Multipole polarisabilities from the Na–Cs dispersion coefficients

Write the long-range energy of two atoms at distance R as E = −C₆/R⁶ − C₈/R⁸ − C₁₀/R¹⁰ − …, in atomic units throughout. Suppose a fit to the Na–Cs potential has given these values, made for this exercise, with independent relative standard uncertainties:

C₆ = 3230 ± 1 %
C₈ = 3.6 × 10⁵ ± 2 %
C₁₀ = 4.3 × 10⁷ ± 3 %

We want the static dipole, quadrupole and octupole polarisabilities b₁, b₂, b₃ of a model Cs atom, with their uncertainties. Answer each question before reading on.

1. The forward problem

Take neutral S-state atoms A (Na) and B (Cs) whose charge clouds do not overlap. Leave out exchange, spin–orbit coupling and retardation, and treat their Coulomb interaction V to second order.

Point the z axis from A to B. About each nucleus define Q_lm = Σ q r^l √[4π/(2l+1)] Y_lm, summed over that atom's charges q, with Condon–Shortley phases. The two-centre multipole expansion is

V = Σ_{l,L≥1} Σ_m (−1)^L √[binom(l+L, l+m) binom(l+L, l−m)] Q^A_{l,m} Q^B_{L,−m} / R^(l+L+1),

where binom is the binomial coefficient and |m| ≤ min(l, L).

Predict: do different terms of V mix in second order?

They do not. By the Wigner–Eckart theorem, Q_lm takes an S state to states of angular momentum l and projection m, with a strength independent of m. Different terms therefore reach orthogonal states, and the first-order energy vanishes. Vandermonde's identity sums the squared coefficients over m to binom(2l+2L, 2l), so

E = −Σ_{l,L} binom(2l+2L, 2l) R^(−2(l+L+1)) Σ_{j,k} s_j t_k/(ε_j + η_k).

Here ε_j > 0 are the excitation energies of A and s_j = |⟨j|Q^A_{l,0}|0⟩|². The quantities η_k and t_k are those of B for order L.

Predict: how can the denominator be split into one factor per atom?

Use the identity

1/(ε + η) = (2/π) ∫ εη dω/[(ε² + ω²)(η² + ω²)],

with all integrals running from 0 to ∞. Each factor builds a polarisability at imaginary frequency, α_l^A(iω) = 2 Σ_j ε_j s_j/(ε_j² + ω²), so the sum over j and k equals (1/2π) ∫ α_l^A α_L^B dω. Collecting terms with l + L + 1 = n gives

C₂ₙ = [(2n−2)!/(2π)] Σ_{l=1}^{n−2} ∫ α_l^A α_{n−l−1}^B dω / [(2l)! (2n−2l−2)!].

In particular,

C₆ = (3/π) ∫ α₁^A α₁^B dω,
C₈ = [15/(2π)] ∫ (α₁^A α₂^B + α₂^A α₁^B) dω,
C₁₀ = (14/π) ∫ (α₁^A α₃^B + α₃^A α₁^B) dω + (35/π) ∫ α₂^A α₂^B dω.

2. The inversion

Three numbers cannot fix three functions of ω, so give each multipole a single excitation energy:

α_l^A = a_l u_l²/(u_l² + ω²), α_L^B = b_L v_L²/(v_L² + ω²).

Assume these round model parameters:

a₁, a₂, a₃ = 160, 1900, 55000
u₁, u₂, u₃ = 0.08, 0.13, 0.15
v₁, v₂, v₃ = 0.055, 0.07, 0.11

By the identity above, each integral is (π/2) a_l b_L μ_lL, where μ_lL = u_l v_L/(u_l + v_L).

Predict: in which order can the unknowns be found?

Each coefficient brings in one new polarisability of B, so the system is triangular:

C₆ = M₁₁b₁,
C₈ = M₂₁b₁ + M₂₂b₂,
C₁₀ = M₃₁b₁ + M₃₂b₂ + M₃₃b₃,

with

M₁₁ = (3/2)a₁μ₁₁ = 7.822,
M₂₁ = (15/4)a₂μ₂₁ = 275.4,
M₂₂ = (15/4)a₁μ₁₂ = 22.40,
M₃₁ = 7a₃μ₃₁ = 1.549 × 10⁴,
M₃₂ = (35/2)a₂μ₂₂ = 1513,
M₃₃ = 7a₁μ₁₃ = 51.87.

Solving from the top down gives, for the model atom,

b₁ = 413, b₂ = 1.10 × 10⁴, b₃ = 3.85 × 10⁵.

3. How the errors carry through

Predict: if C₆ is too high, does b₃ come out too high or too low?

Hold M fixed. Write e₆ = δC₆/C₆, likewise e₈ and e₁₀, and x_L = δb_L/b_L. Define the shares that were subtracted in solving:

f = M₂₁b₁/C₈ = 0.316, g = M₃₁b₁/C₁₀ = 0.149, h = M₃₂b₂/C₁₀ = 0.387.

Varying the three linear equations gives

e₆ = x₁,
e₈ = f x₁ + (1−f) x₂,
e₁₀ = g x₁ + h x₂ + (1−g−h) x₃.

Hence

x₂ = (e₈ − f e₆)/(1−f) = 1.46 e₈ − 0.462 e₆,

x₃ = [e₁₀ − h e₈/(1−f) + (hf/(1−f) − g) e₆]/(1−g−h)
= 2.15 e₁₀ − 1.22 e₈ + 0.064 e₆.

A high C₆ raises b₁, which lowers b₃ through g. It also lowers b₂, which raises b₃ through h. With these model parameters the second path wins, and b₃ comes out too high.

Independent errors add in quadrature, so the relative uncertainties of b₁, b₂ and b₃ are 1.0 %, 3.0 % and 6.9 %. The last two exceed those of C₈ and C₁₀ because b₂ and b₃ are found from remainders, the fractions 1−f and 1−g−h of the data.

An uncertainty climbs steeply wherever its remainder shrinks, as the plot shows by varying C₈ with C₆, C₁₀, M and the relative uncertainties of the data held fixed. That of b₂ diverges as C₈ falls towards 1.14 × 10⁵, where 1−f vanishes, and that of b₃ diverges as C₈ rises towards 6.56 × 10⁵, where 1−g−h vanishes. The given C₈ lies well between these limits, and the uncertainty of b₁ stays at 1.0 % throughout.

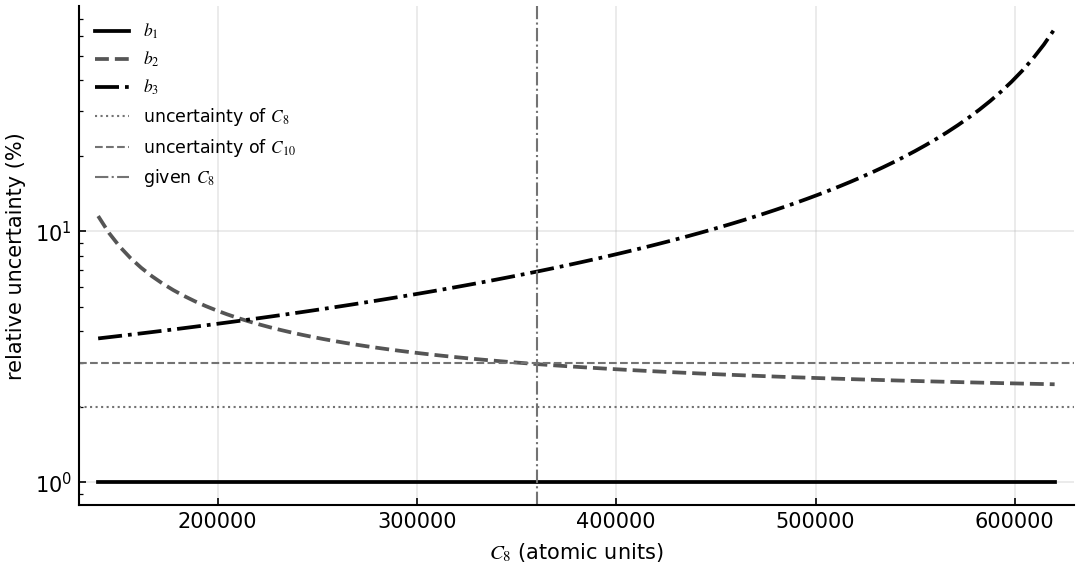

Predict: are the errors of b₂ and b₃ independent?

They share e₆ and e₈. With σ₆ and σ₈ the relative uncertainties of C₆ and C₈, averaging the product gives

⟨x₂x₃⟩ = −[h σ₈²/(1−f) + f (hf/(1−f) − g) σ₆²]/[(1−f)(1−g−h)].

Dividing by the two relative uncertainties yields a correlation coefficient of −0.35.

Predict: does reproducing all three data confirm the assumed parameters?

It does not, since M is invertible for any positive choice of them. For example, C₆ fixes the product a₁b₁μ₁₁, so at fixed data

∂ln b₁/∂ln v₁ = −u₁/(u₁ + v₁) = −0.593.

The inferred polarisabilities and their uncertainties are therefore conditional on the single-energy model and its assumed parameters.